## Near-threshold levels in a $z^{-3}$ physisorption well

### Premises and conventions

A closed-shell molecule of mass $m$ moves along the normal of a flat, rigid surface. Its lateral motion and its internal state are separated off, and $z$ is its one coordinate. The energy $E$ is zero for the molecule at rest far from the surface, so a bound level has $E_v=-\varepsilon_v$ with $\varepsilon_v>0$. Levels are numbered $v=0,1,2,\dots$ from the bottom of the well.

The potential $V(z)$ obeys three conditions.

1. There is a distance $z_1$ beyond which $V(z)=-C_3/z^3$, with $C_3>0$.
2. For each small $\varepsilon$ the region with $V(z)<-\varepsilon$ is a single interval, from an inner point $z_i$ to an outer point $z_o$.
3. The inner point is either a smooth turning point with nonzero slope $V'$, or a hard wall at a fixed position.

The levels follow from the semiclassical (JWKB) quantization rule, whose condition in the tail is derived below.

### Origin of the tail for a layered solid

Let each atom of the solid attract the molecule with the pair energy $-C_6/r^6$, and let these energies add. An atomic layer of areal density $\sigma$, smeared out evenly, at distance $h$ from the molecule contributes

$$
-\sigma C_6\int_0^\infty\frac{2\pi\rho\,d\rho}{(\rho^2+h^2)^3}=-\frac{\pi\sigma C_6}{2h^4}.
$$

The layers have spacing $d$. Measure $z$ from a plane half a spacing above the topmost layer. The layers then lie at distances $h_j=z+(j+\tfrac12)d$ with $j=0,1,2,\dots$, which are the midpoints of consecutive intervals of length $d$ that start at $z$. For $f(h)=h^{-4}$ the midpoint rule with its first correction reads

$$
d\sum_{j\ge0}f(h_j)=\int_z^\infty f\,dh+\frac{d^2}{24}f'(z)+\dots
=\frac{1}{3z^3}-\frac{d^2}{6z^5}+\dots
$$

The choice of reference plane has removed the term in $z^{-4}$. The leading term gives

$$
V(z)\to-\frac{C_3}{z^3},\qquad C_3=\frac{\pi\sigma C_6}{6d},
$$

and the first omitted term is smaller than it by the factor $d^2/(2z^2)$. Condition 1 keeps the leading term.

### The quantization rule and the threshold index

The local wave number is

$$
k(z)=\frac{\sqrt{2m[-\varepsilon-V(z)]}}{\hbar}.
$$

Near the smooth outer turning point, the solution that decays outward continues into the well as $k^{-1/2}\cos\!\left(\int_z^{z_o}k\,dz'-\pi/4\right)$. A smooth inner turning point gives the mirror image of this form. A hard wall gives $k^{-1/2}\sin\!\left(\int_{z_i}^{z}k\,dz'\right)$, since the wave function vanishes there. Matching the two forms inside the well requires

$$
\int_{z_i}^{z_o}k(z)\,dz=\pi(v+\gamma),\qquad
\gamma=\begin{cases}\tfrac12&\text{smooth inner turning point}\\[2pt]\tfrac34&\text{hard wall.}\end{cases}
\tag{1}
$$

Equation (1) defines $v$ as a continuous, decreasing function of $\varepsilon$. Levels sit where this function takes an integer value.

At $\varepsilon=0$ the outer turning point has moved to infinity. The integral still converges, because $k$ falls off as $z^{-3/2}$. Its value defines the threshold index $v_D$, which in general is not an integer:

$$
v_D+\gamma=\frac{\sqrt{2m}}{\pi\hbar}\int_{z_i(0)}^{\infty}\sqrt{-V(z)}\,dz.
\tag{2}
$$

### Density of levels near threshold

Differentiate (1) with respect to $\varepsilon$. The limits of integration contribute nothing: $k$ vanishes at a smooth turning point, and a wall does not move. Hence

$$
-\frac{dv}{d\varepsilon}=\frac{\sqrt{2m}}{2\pi\hbar}\int_{z_i}^{z_o}\frac{dz}{\sqrt{-V(z)-\varepsilon}}.
\tag{3}
$$

Take $\varepsilon$ so small that $z_o>z_1$. The outer turning point then lies in the tail, at

$$
z_o=\left(\frac{C_3}{\varepsilon}\right)^{1/3}.
$$

Add and subtract the integral that the pure tail would give between $0$ and $z_1$:

$$
\int_{z_i}^{z_o}\frac{dz}{\sqrt{-V-\varepsilon}}
=\int_0^{z_o}\frac{dz}{\sqrt{C_3/z^3-\varepsilon}}+R(\varepsilon),
$$

$$
R(\varepsilon)=\int_{z_i}^{z_1}\frac{dz}{\sqrt{-V-\varepsilon}}-\int_0^{z_1}\frac{dz}{\sqrt{C_3/z^3-\varepsilon}}.
$$

The remainder $R$ stays bounded as $\varepsilon\to0$. In its first integral, the integrand has at most an inverse-square-root singularity at $z_i$, which is integrable because $V'\neq0$ there. In its second integral, $\varepsilon\le C_3/(2z_1^3)$ implies $C_3/z^3-\varepsilon\ge C_3/(2z^3)$, so that integral is at most $\tfrac{2\sqrt2}{5}z_1^{5/2}C_3^{-1/2}$.

The tail integral is evaluated with $z=z_ox$, for which $C_3/z^3=\varepsilon x^{-3}$:

$$
\int_0^{z_o}\frac{dz}{\sqrt{C_3/z^3-\varepsilon}}
=\frac{z_o}{\sqrt\varepsilon}\int_0^1\frac{x^{3/2}\,dx}{\sqrt{1-x^3}}.
$$

Now set $u=x^3$, so that $dx=\tfrac13u^{-2/3}du$ and $x^{3/2}=u^{1/2}$:

$$
\int_0^1\frac{x^{3/2}\,dx}{\sqrt{1-x^3}}=\frac13\int_0^1u^{-1/6}(1-u)^{-1/2}du=\frac13\,\mathcal B,
\qquad \mathcal B\equiv B\!\left(\tfrac56,\tfrac12\right).
$$

Here $B(p,q)=\int_0^1u^{p-1}(1-u)^{q-1}du=\Gamma(p)\Gamma(q)/\Gamma(p+q)$ is the beta function, and $\mathcal B=$ 2.2405. With $z_o=C_3^{1/3}\varepsilon^{-1/3}$, equation (3) becomes

$$
-\frac{dv}{d\varepsilon}=\frac{\sqrt{2m}}{2\pi\hbar}\left[\frac{\mathcal B}{3}\,C_3^{1/3}\varepsilon^{-5/6}+R(\varepsilon)\right].
\tag{4}
$$

The first term diverges at threshold and the second stays finite. The tail therefore controls the density of levels as $\varepsilon\to0$.

### The level law

Integrate (4) from threshold, where $v=v_D$, down to the binding energy $\varepsilon$. Since $\int_0^\varepsilon\varepsilon'^{-5/6}d\varepsilon'=6\varepsilon^{1/6}$,

$$
v_D-v=\frac{\sqrt{2m}\,\mathcal B\,C_3^{1/3}}{\pi\hbar}\,\varepsilon^{1/6}+O(\varepsilon).
\tag{5}
$$

The correction is smaller than the leading term by a factor of order $\varepsilon^{5/6}$. Dropping it and solving for the energy gives

$$
\boxed{\;|E_v|^{1/6}=\frac{\pi\hbar\,(v_D-v)}{\sqrt{2m}\;B\!\left(\frac56,\frac12\right)C_3^{1/3}}\;}
\tag{6}
$$

or, raised to the sixth power,

$$
\varepsilon_v=\frac{\pi^6\hbar^6(v_D-v)^6}{8m^3\mathcal B^6C_3^2}.
\tag{7}
$$

The inner part of the well enters through the single number $v_D$. The sixth roots of the binding energies are equally spaced in $v$, and their spacing $s=|E_v|^{1/6}-|E_{v+1}|^{1/6}$ determines the tail coefficient:

$$
C_3=\left(\frac{\pi\hbar}{\sqrt{2m}\,\mathcal B\,s}\right)^{3}.
\tag{8}
$$

### The window in which the law holds

The derivation has used two conditions that pull in opposite directions. The first is that the turning point lies far out in the tail, $z_o\gg z_1$. The second is that the semiclassical rule holds there. To express the second condition, define the length

$$
\beta_3=\frac{2mC_3}{\hbar^2}.
$$

With $z=z_ox$, the Schrödinger equation in the tail is

$$
\frac{d^2\psi}{dx^2}+K^2\left(x^{-3}-1\right)\psi=0,\qquad
K^2=\frac{2m\varepsilon z_o^2}{\hbar^2}=\frac{\beta_3}{z_o}.
$$

The semiclassical expansion is an expansion in $1/K$, so it requires $K\gg1$, that is $z_o\ll\beta_3$. Inserting $z_o=(C_3/\varepsilon)^{1/3}$ gives $K=\sqrt{2m}\,C_3^{1/3}\varepsilon^{1/6}/\hbar$, and the law (6) takes the compact form

$$
K=\frac{\pi(v_D-v)}{\mathcal B}.
\tag{9}
$$

The condition $K\gg1$ thus means $v_D-v\gg\mathcal B/\pi$. The law describes levels in the window

$$
z_1\ll z_o\ll\beta_3 .
$$

These levels are close to desorption on the scale of the well depth, yet several quantum numbers below threshold.

### What the threshold index means

The index $v_D$ is the point to which the semiclassical levels extrapolate. It differs from the index at which the Schrödinger equation places a level at threshold. A hard wall at $z_0$ with the pure tail outside it shows the difference explicitly. Equation (2) with $\gamma=\tfrac34$ gives

$$
v_D=\frac{s_0}{\pi}-\frac34,\qquad s_0=\int_{z_0}^\infty\sqrt{\frac{\beta_3}{z^3}}\,dz=2\sqrt{\frac{\beta_3}{z_0}} .
\tag{10}
$$

At $E=0$ the Schrödinger equation is $\psi''+\beta_3z^{-3}\psi=0$. Its solution that stays bounded at large $z$ is

$$
\psi(z)=\sqrt z\,J_1\!\left(2\sqrt{\beta_3/z}\right),
$$

since $J_1(s)\to s/2$ for small $s$ makes $\psi$ tend to the constant $\sqrt{\beta_3}$. A level stands at threshold when this solution vanishes at the wall, $J_1(s_0)=0$. Moving the wall inward enlarges the region open to the molecule and lowers every level, so one more level becomes bound each time $s_0$ passes a positive zero of $J_1$. The number of bound levels equals the number of these zeros below $s_0$.

For large $s$, $J_1(s)$ is proportional to $s^{-1/2}\cos(s-3\pi/4)$, and its $n$-th positive zero approaches $(n+\tfrac14)\pi$. The $n$-th level has $v=n-1$, so the quantum threshold index is

$$
v_D^{\rm q}=\frac{s_0}{\pi}-\frac54=v_D-\frac12\qquad(s_0\gg1).
\tag{11}
$$

In this model an integer $v$ between $v_D-\tfrac12$ and $v_D$ therefore belongs to no bound level, although (6) assigns it an energy. Such a $v$ violates $K\gg1$ and lies outside the window.

### The first correction from the wall

For the same model, the term $O(\varepsilon)$ in (5) can be found. Subtract (1) from (2) and set $z=z_ox$ and $q=z_0/z_o$:

$$
v_D-v=\frac K\pi\left[\int_1^\infty x^{-3/2}dx+\int_q^1\left(x^{-3/2}-\sqrt{x^{-3}-1}\right)dx\right].
$$

The first integral equals 2. The integrand of the second can be rewritten as

$$
x^{-3/2}-\sqrt{x^{-3}-1}=\frac{x^{3/2}}{1+\sqrt{1-x^3}} .
$$

For $q\to0$ the bracket must equal $\mathcal B$, by (9). For finite $q$ the part from $0$ to $q$ is missing. There the integrand is $\tfrac12x^{3/2}+O(x^{9/2})$, so the missing part is $\tfrac15q^{5/2}+O(q^{11/2})$. With $K=\sqrt{\beta_3q/z_0}$,

$$
v_D-v=\frac1\pi\sqrt{\frac{\beta_3q}{z_0}}\left[\mathcal B-\frac{q^{5/2}}5+O(q^{11/2})\right],\qquad
\varepsilon=\frac{C_3q^3}{z_0^3}.
\tag{12}
$$

### Illustration: methane on graphite

Treat CH$_4$ as a point particle of mass 16.04 amu above the basal plane of graphite. The compiled lattice constants are $a=$ 2.461 Å (Wikipedia, 300 K) and $c=$ 6.7076 Å (Lebedeva 2016, 297 K). A layer has two atoms per cell of area $\tfrac{\sqrt3}2a^2$, and $c$ spans two layers, so

$$
\sigma=\frac{4}{\sqrt3\,a^2},\qquad d=\frac c2,\qquad C_3=\frac{4\pi C_6}{3\sqrt3\,a^2c}.
$$

With an assumed molecule–carbon coefficient $C_6=$ 25 eV Å$^6$ this gives $C_3=$ 1.49 eV Å$^3$. The reference plane $z=0$ lies $c/4=$ 1.68 Å above the topmost carbon plane.

The short-range repulsion is modelled by a hard wall at an assumed $z_0=$ 2.2 Å, and the pure tail is taken to hold for all $z>z_0$. The energies below are those of this model. Its depth at the wall is $C_3/z_0^3=$ 140 meV, its semiclassical length is $\beta_3=$ 1.14 × 10⁴ Å, and (10) gives $v_D=$ 45.12.

For an independent check, the Schrödinger equation of the model is solved numerically. With $z=z_0e^t$ and $\psi=e^{t/2}\varphi(t)$ it becomes

$$
-\varphi''+\left(\frac14-\frac{\beta_3}{z_0}e^{-t}\right)\varphi=-\frac{2m\varepsilon z_0^2}{\hbar^2}\,e^{2t}\varphi .
$$

This equation is diagonalized in a sine basis with 159 equally spaced interior grid points. The function $\varphi$ vanishes at $t=0$ and at $t=$ 4.2, which corresponds to $z=$ 147 Å.

| $v$ | $z_o$ from (7) (Å) | $\varepsilon_v$ from (7) (meV) | $\varepsilon_v$ from (12) (meV) | $\varepsilon_v$, Schrödinger (meV) |
|---|---|---|---|---|
| 25 | 14.4 | 0.5036 | 0.5061 | 0.5054 |
| 28 | 19.8 | 0.1911 | 0.1916 | 0.1912 |
| 31 | 29.1 | 0.06017 | 0.06022 | 0.06005 |
| 34 | 47.0 | 0.01435 | 0.01436 | 0.01429 |

For these four levels the law (7) agrees with the Schrödinger energies to within 1 percent. Applying (8) to the Schrödinger energies of the first and last levels in the table, with $s$ taken as their difference in $|E_v|^{1/6}$ divided by their difference in $v$, returns $C_3=$ 1.48 eV Å$^3$. This is within 1 percent of the value put in.

The level number $v$ is varied at fixed $C_6=$ 25 eV Å$^6$ and $z_0=$ 2.2 Å, and the sixth root of the binding energy is plotted from (6) and, for every third level from $v=1$ to $v=$ 34, from the Schrödinger equation. The Schrödinger levels follow the straight line in the upper part of the well and rise above it toward the bottom, where the outer turning point comes close to the wall.

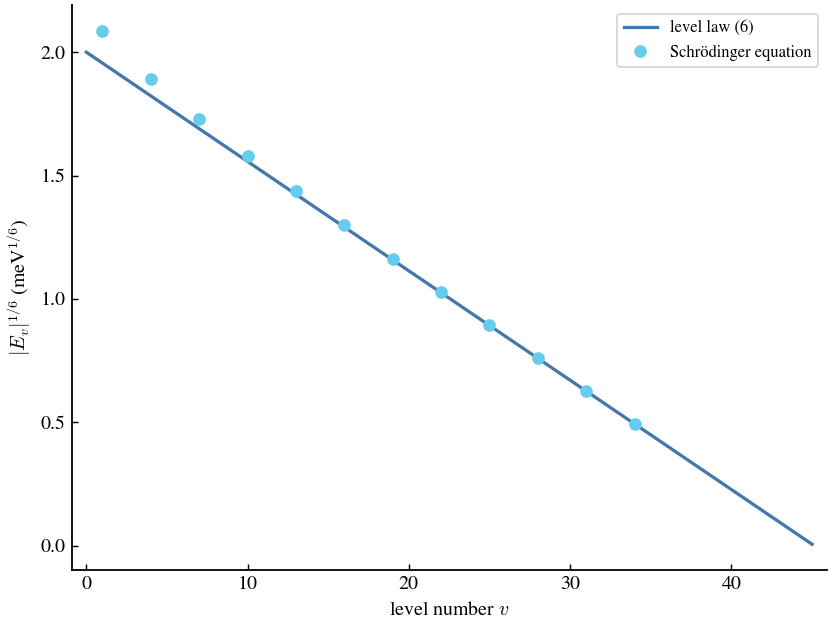

The top of the well shows the limit of the law. Counting the integers from 0 up to $v_D$ would give 46 levels. The zeros of $J_1$ below $s_0$ number 45, and this is the number of bound levels in the model.